Rotation rate that removes suppressor bistability

1. Statement

A suppressor is a bath additive that adsorbs on the cathode and blocks metal deposition. In the model set out below, the growing metal consumes adsorbed suppressor, and transport from the bath to a rotating disk replaces it. At one and the same potential the disk can then have two stable steady states: a passive one, fully covered and not growing, and an active one, partly covered and growing. We call this bistability.

This page derives that a range of potentials with bistability exists if and only if the angular speed ω of the disk is below

ω_c = 2.60 (kΓ)² ν^(1/3) D^(−4/3).

Here kΓ is the adsorption velocity of the suppressor, D its diffusion coefficient and ν the kinematic viscosity of the bath. At ω_c the transport velocity D/δ across the Levich diffusion layer of thickness δ equals kΓ. The result holds under premises P1 to P7.

2. Conventions and premises

The distance from the disk into the bath is z and the time is t. The suppressor concentration is c(z,t), with the value c_s at the surface and the value c_b far away. The coverage θ, between 0 and 1, is the adsorbed amount per area divided by its saturation value Γ. The angular speed ω is in radians per unit time, so the number of revolutions per unit time is ω/(2π). The overpotential η is counted positive in the cathodic direction. A prime denotes the derivative of a function with respect to its argument.

P1. Flow. The bath is an incompressible Newtonian liquid in steady laminar flow. The disk is treated as an infinite plane, and the liquid far from it does not rotate.

P2. Transport. The suppressor is dilute and moves by diffusion and convection, with constant D and no reaction in the liquid. We take D ≪ ν and replace the axial flow velocity in the transport equation by its leading term in z. The advance of the surface by growth is left out of that equation.

P3. Uniformity. The coverage is the same all over the disk, and c depends on z and t alone. The same holds for the perturbations used to test stability.

P4. Adsorption. The suppressor adsorbs on the uncovered fraction of the surface with the flux kΓc_s(1 − θ), where k is a constant. The product kΓ has the dimension of a velocity. There is no thermal desorption.

P5. Growth without leakage. Uncovered surface grows at the velocity v_a and covered surface does not grow. The mean growth velocity is therefore v = v_a(1 − θ).

P6. Consumption. Growth removes adsorbed suppressor at the rate Γθv/ℓ per area, where ℓ is a constant length. Without adsorption, the coverage would thus decay exponentially with deposited thickness, with decay length ℓ. Consumed suppressor does not return to the bath.

P7. Potential control. The overpotential is imposed, with no ohmic drop, and the metal ions and all other bath components have fixed concentrations at the surface. The uncovered surface follows the Tafel law v_a = v₀ exp(η/b), with b = k_BT/(αe). Here v₀ is a constant velocity, α the cathodic transfer coefficient, T the temperature, k_B the Boltzmann constant and e the elementary charge.

We call a steady state stable if the equations linearised about it have no mode proportional to exp(σt) with Re σ ≥ 0. We call it unstable if they have a mode with Re σ > 0.

3. Flow towards the disk

Let ρ be the distance from the axis and let ζ = z(ω/ν)^(1/2). Under P1 the Navier–Stokes equations have von Kármán's similarity solution. Its radial, azimuthal and axial velocities are ρωF(ζ), ρωG(ζ) and (νω)^(1/2)H(ζ), where

F″ = F² − G² + HF′,   G″ = 2FG + HG′,   H′ = −2F.

The boundary conditions are F(0) = H(0) = 0 and G(0) = 1, with F and G tending to zero far from the disk. This problem contains no parameter, so the wall slope a = F′(0) is a pure number. We take its value, a = 0.51023, as a given input.

Near the disk F = aζ to leading order, and integrating H′ = −2F from the wall gives H = −aζ². The axial velocity to be used under P2 is then

u = −Bz²,   B = a ω^(3/2) ν^(−1/2).   (1)

The minus sign means that the liquid moves towards the disk.

4. The diffusion layer

By P3 the radial and azimuthal velocities drop out of the transport equation, which becomes ∂c/∂t + u ∂c/∂z = D ∂²c/∂z². Define the weight w(z) = exp(Bz³/(3D)). Since w′/w = Bz²/D = −u/D, convection and diffusion combine into one term:

∂c/∂t = (D/w) ∂/∂z (w ∂c/∂z).   (2)

In a steady state wc′ is independent of z. As w(0) = 1, this means c′(z) = c′(0)/w(z). Integration from the surface to infinity gives

c_b − c_s = c′(0) δ,   δ = ∫₀^∞ dz/w(z),   (3)

which defines the diffusion-layer thickness δ. The substitution z = (3D/B)^(1/3) s turns the integral into δ = J(3D/B)^(1/3). Here J = ∫₀^∞ exp(−s³) ds = 0.8930 is Euler's gamma function at 4/3. Inserting B from (1) gives the Levich thickness

δ = K D^(1/3) ν^(1/6) ω^(−1/2),   K = J(3/a)^(1/3) = 1.612.   (4)

By (3), the steady diffusive flux onto the surface is

Dc′(0) = (D/δ)(c_b − c_s).   (5)

The ratio D/δ is thus the velocity with which the bath delivers suppressor, and by (4) it grows as ω^(1/2).

5. The surface balance

The liquid is at rest relative to the disk at z = 0, so the suppressor that adsorbs has to arrive by diffusion. With P4 this gives the boundary condition

D ∂c/∂z = kΓc_s(1 − θ)   at z = 0.   (6)

The adsorbed amount Γθ rises by adsorption and falls by consumption. Dividing this balance by Γ and using P5 and P6 gives

dθ/dt = kc_s(1 − θ) − rθ(1 − θ),   r = v_a/ℓ.   (7)

Both terms contain the factor 1 − θ: the first because adsorption needs free surface, the second because growth does.

In a steady state the fluxes (5) and (6) are equal. Solving for the surface concentration gives

c_s = c_b/[1 + Λ(1 − θ)],   Λ = kΓδ/D.   (8)

The Damköhler number Λ is the adsorption velocity divided by the transport velocity. Equation (8) contains a feedback: a lower coverage draws down the surface concentration, which slows adsorption on each free site. The size of this drawdown is set by Λ.

Inserting (8) into (7) and setting dθ/dt = 0 gives

(1 − θ) { kc_b/[1 + Λ(1 − θ)] − rθ } = 0.   (9)

The first factor vanishes in the passive state, which has θ = 1, c_s = c_b and v = 0. This state exists at every potential and every rotation rate. The second factor vanishes in an active state, which has θ < 1 and kc_s = rθ. Multiplying that factor by [1 + Λ(1 − θ)]/r puts the condition for an active state in the form

S = f(θ),   f(θ) = θ[1 + Λ(1 − θ)],   S = kc_b/r = kc_bℓ/v_a.   (10)

The supply ratio S compares adsorption at the bulk concentration with consumption by growth. The potential enters (10) through S, and the rotation rate enters through Λ.

6. Counting the active states

The function f is a downward-opening parabola with f(0) = 0, f(1) = 1 and slope

f′(θ) = 1 + Λ − 2Λθ.   (11)

Its slope at full coverage is 1 − Λ, so there are two cases.

Case Λ ≤ 1. For θ < 1 the slope exceeds 1 − Λ and is therefore positive. The function f rises monotonically from 0 to 1. There is one active state for S < 1, with f′ > 0, and there is none for S ≥ 1.

Case Λ > 1. The slope vanishes inside the interval, and f has its maximum f_m at θ_m, where

θ_m = (1 + Λ)/(2Λ),   f_m = (1 + Λ)²/(4Λ).   (12)

This maximum exceeds 1, because f_m − 1 = (Λ − 1)²/(4Λ). The function thus rises from 0 to f_m and then falls back to 1. Equation (10) is the quadratic Λθ² − (1 + Λ)θ + S = 0, with roots

θ₋ = [1 + Λ − Q]/(2Λ),   θ₊ = [1 + Λ + Q]/(2Λ),   Q = [(1 + Λ)² − 4ΛS]^(1/2).   (13)

By (11), f′(θ₋) = Q and f′(θ₊) = −Q. For S < 1 the upper root lies above 1, which leaves θ₋ as the single active state. At S = 1 the roots are 1/Λ and 1. For 1 < S < f_m both roots lie between 0 and 1, so there are two active states. They merge at S = f_m, and for S > f_m there is none.

7. Stability

To find which states are stable we perturb the coverage and the concentration profile together. Add ψ exp(σt) to the steady coverage and φ(z) exp(σt) to the steady concentration, with φ vanishing far from the disk, and write φ₀ = φ(0). We look for modes with Re σ ≥ 0.

Response of the liquid. Equation (2) is linear, so

σwφ = D(wφ′)′.   (14)

At large z this equation has one solution that tends to a nonzero constant and one that falls off as 1/(z²w). The condition far from the disk selects the second, for which the integrals below converge and the boundary term at infinity vanishes. Multiply (14) by the complex conjugate φ* and integrate by parts from 0 to ∞:

−Dφ′(0) φ₀* = σ ∫ w|φ|² dz + D ∫ w|φ′|² dz.   (15)

For Re σ ≥ 0 and a profile φ that is not identically zero, the right side has a positive real part. Hence φ₀ ≠ 0, and Y(σ) = −Dφ′(0)/φ₀ is a well-defined continuous function of σ. Since φ₀ = −∫ φ′ dz, the Cauchy–Schwarz inequality and (3) give

|φ₀|² ≤ (∫ dz/w)(∫ w|φ′|² dz) = δ ∫ w|φ′|² dz.

Dividing the real part of (15) by |φ₀|² and using this bound, we obtain

Re Y(σ) ≥ D/δ   for Re σ ≥ 0.   (16)

At σ = 0 the perturbation is itself a steady profile, and the integration that led to (5) gives Y(0) = D/δ.

Response of the surface. Linearising (6) and (7), and replacing Dφ′(0) by −Yφ₀, gives

[Y + kΓ(1 − θ)] φ₀ = kΓc_s ψ,   (17)

[σ + kc_s + r(1 − 2θ)] ψ = k(1 − θ) φ₀,   (18)

where θ and c_s are the steady values. By (16) the bracket in (17) cannot vanish. If ψ were zero, φ₀ and with it the whole perturbation would be zero, so every mode with Re σ ≥ 0 has ψ ≠ 0.

Passive state. With θ = 1 and c_s = c_b, equation (18) requires σ = r − kc_b = r(1 − S). For S < 1 this is a growing mode, whose φ₀ follows from (17). For S > 1 it contradicts Re σ ≥ 0. The passive state is therefore unstable for S < 1 and stable for S > 1, and at S = 1 it has a mode with σ = 0.

Active states. With kc_s = rθ the bracket in (18) becomes σ + r(1 − θ). Eliminating φ₀ between (17) and (18) and cancelling ψ gives

[Y(σ) + kΓ(1 − θ)] [σ + r(1 − θ)] = kΓrθ(1 − θ).   (19)

Call the left side L(σ) and the right side R. Using Y(0) = D/δ, kΓ = ΛD/δ and (11), we find

L(0) − R = r(1 − θ)(D/δ)[1 + Λ(1 − θ) − Λθ] = r(1 − θ)(D/δ) f′(θ).   (20)

For Re σ ≥ 0 the modulus of each factor of L is at least its real part, and this is at least its value at σ = 0. Hence |L(σ)| ≥ L(0). If f′(θ) > 0, then |L(σ)| > R by (20), equation (19) has no such solution, and the state is stable.

If f′(θ) < 0, then L(0) < R. Along the positive real axis L is real and continuous, and by (16) it grows without bound. It therefore equals R at some σ > 0, and the state is unstable. If f′(θ) = 0, then σ = 0 solves (19).

8. The critical angular speed

Sections 6 and 7 together give the stable states.

For Λ ≤ 1 the active state is stable when S < 1, where the passive state is unstable. The passive state is stable when S > 1, where no active state exists. No value of S has two stable states.

For Λ > 1 the state θ₋ is stable when S < f_m, the passive state is stable when S > 1, and θ₊ is unstable. The two stable ranges overlap, so the disk is bistable if and only if

Λ > 1   and   1 < S < (1 + Λ)²/(4Λ).   (21)

The interval of S closes at Λ = 1, that is, at D/δ = kΓ. With δ from (4) this condition reads

D^(2/3) ν^(−1/6) ω^(1/2)/K = kΓ.

Multiplying by K D^(−2/3) ν^(1/6) and squaring gives the result:

ω_c = K² (kΓ)² ν^(1/3) D^(−4/3),   K² = 2.60.   (22)

Since Λ is proportional to ω^(−1/2) and equals 1 at ω_c,

Λ = (ω_c/ω)^(1/2).   (23)

Bistability therefore occurs in a range of potentials for ω < ω_c and at no potential for ω ≥ ω_c. The quantities c_b, ℓ, v₀ and b enter the steady-state condition (10) through S alone, so none of them changes ω_c.

9. The bistable window in potential

By P7 and (10), the supply ratio is

S = exp[(η_b − η)/b],   η_b = b ln(kc_bℓ/v₀).   (24)

The passive state loses stability when η rises through the breakdown overpotential η_b, where S = 1. This overpotential does not depend on ω. For ω < ω_c the active state persists on the way back down to the repassivation overpotential η_r = η_b − b ln f_m, where S = f_m. The window of bistability is η_r < η < η_b.

By (12), f_m = cosh²[(1/2) ln Λ]. With (23), the width Δη = η_b − η_r of the window is

Δη = 2b ln cosh[(1/4) ln(ω_c/ω)]   for ω < ω_c.   (25)

For small x, ln cosh x = x²/2 to leading order. Just below ω_c the width is therefore (b/16)(1 − ω/ω_c)² to leading order, and the window closes quadratically.

At breakdown v_a = kc_bℓ, and the stable active state has θ = 1/Λ. Its growth velocity exceeds that of the passive state by

Δv = kc_bℓ [1 − (ω/ω_c)^(1/2)].   (26)

This step also vanishes at ω_c. For ω ≥ ω_c the active root of (10) tends to 1 as S rises to 1, so growth sets in continuously at η_b.

At a fixed overpotential below η_b, the condition S < f_m in (21) reads cosh[(1/2) ln Λ] > √S. For Λ > 1 this is equivalent to √Λ > √S + √(S − 1). By (23), the active state at that overpotential survives up to the angular speed

ω_S = ω_c/[√S + √(S − 1)]⁴.   (27)

This speed is below ω_c and approaches it as η approaches η_b.

10. Adding leakage

Replace P5, for this section, by v = v_a(1 − θ + εθ) with a constant ε > 0, so that covered surface also grows. The steady balance becomes

kc_b(1 − θ)/[1 + Λ(1 − θ)] = rθ(1 − θ + εθ).

Full coverage no longer solves it, because the left side vanishes there and the right side does not. Multiplying by [1 + Λ(1 − θ)]/[r(1 − θ)] gives

S = f(θ) + εθ²[Λ + 1/(1 − θ)].   (28)

The added term rises monotonically from zero to infinity as θ goes from 0 to 1. For Λ ≤ 1 the function f rises too, so (28) has one solution for each S. The condition ω ≥ ω_c thus remains sufficient to exclude bistability when this leakage is present.

11. Numerical illustration

Take a copper disk in an acid bath with a poloxamine suppressor, described by P1 to P7. The following parameters are assumed round values, so the results belong to the model and are not measured properties of such a bath.

Suppressor diffusion coefficient: D = 10⁻¹⁰ m²/s
Kinematic viscosity: ν = 10⁻⁶ m²/s
Adsorption rate constant: k = 200 m³/(mol s)
Saturation coverage: Γ = 10⁻⁷ mol/m²
Consumption length: ℓ = 2 nm
Tafel prefactor: v₀ = 0.1 nm/s
Transfer coefficient: α = 0.5

The conditions are c_b = 0.01 mol/m³ and T = 298 K. The adsorption velocity is kΓ = 20 µm/s, and (22) gives

ω_c = 224 rad/s, or 2140 revolutions per minute (rpm).

At this speed the diffusion layer has the thickness δ = D/(kΓ) = 5 µm. By (4), the ratio of δ to the flow length (ν/ω)^(1/2) is K(D/ν)^(1/3) = 0.0748 at every speed, so the layer lies in the region ζ < 1.

The Tafel constant is b = 51.4 mV, and (24) puts breakdown at η_b = 189.5 mV. There the uncovered surface grows at kc_bℓ = 4 nm/s. Equations (4), (8), (25) and (26) give the following values.

Rotation rate (rpm) | δ (µm) | Λ | Δη (mV) | Δv (nm/s)
25 | 46.2 | 9.25 | 53.6 | 3.57
100 | 23.1 | 4.62 | 27.6 | 3.13
400 | 11.6 | 2.31 | 8.76 | 2.27
1600 | 5.78 | 1.16 | 0.269 | 0.539

Now hold the disk at 100 rpm and η = 175 mV. The supply ratio is S = 1.33, which lies between 1 and f_m = 1.71, so the disk is bistable. The passive state has full coverage and does not grow. By (13) and (8), the stable active state has θ₋ = 0.320 and c_s/c_b = 0.241, and it grows at 2.05 nm/s. The unstable state lies between the two, at θ₊ = 0.897.

If the disk is sped up at this overpotential, (27) shows that the active state disappears at 243 rpm. A narrower window of bistability remains closer to η_b until the rotation rate reaches 2140 rpm. At 2500 rpm the Damköhler number is Λ = 0.925, below 1, and the model disk is bistable at no potential.

The plot below shows the breakdown overpotential η_b and the repassivation overpotential η_r = η_b − Δη from (25) against the rotation rate, for the parameters of this section. The disk is bistable between the two, and this window narrows with increasing speed until η_r meets η_b tangentially at 2140 rpm, beyond which growth starts and stops at the same overpotential. The line at η = 175 mV leaves the window where it crosses η_r, at 243 rpm.

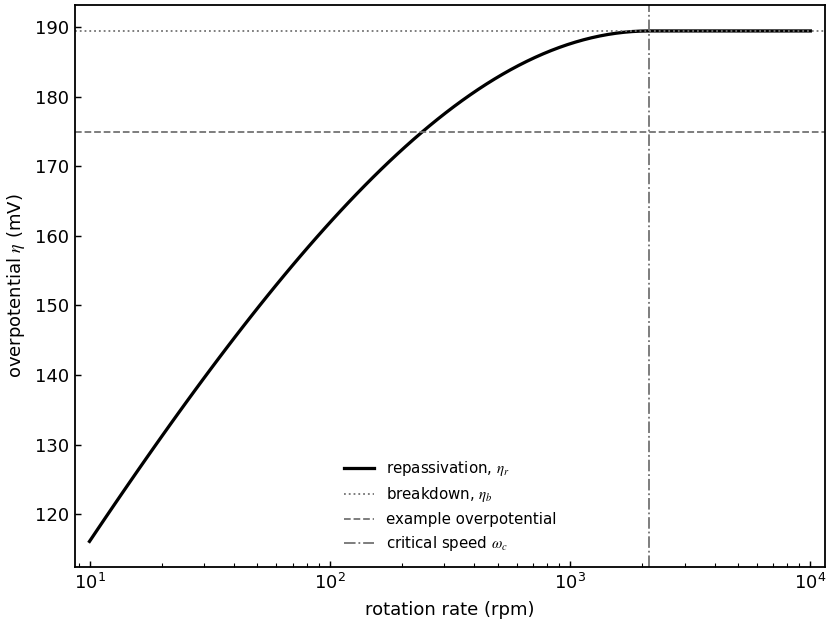

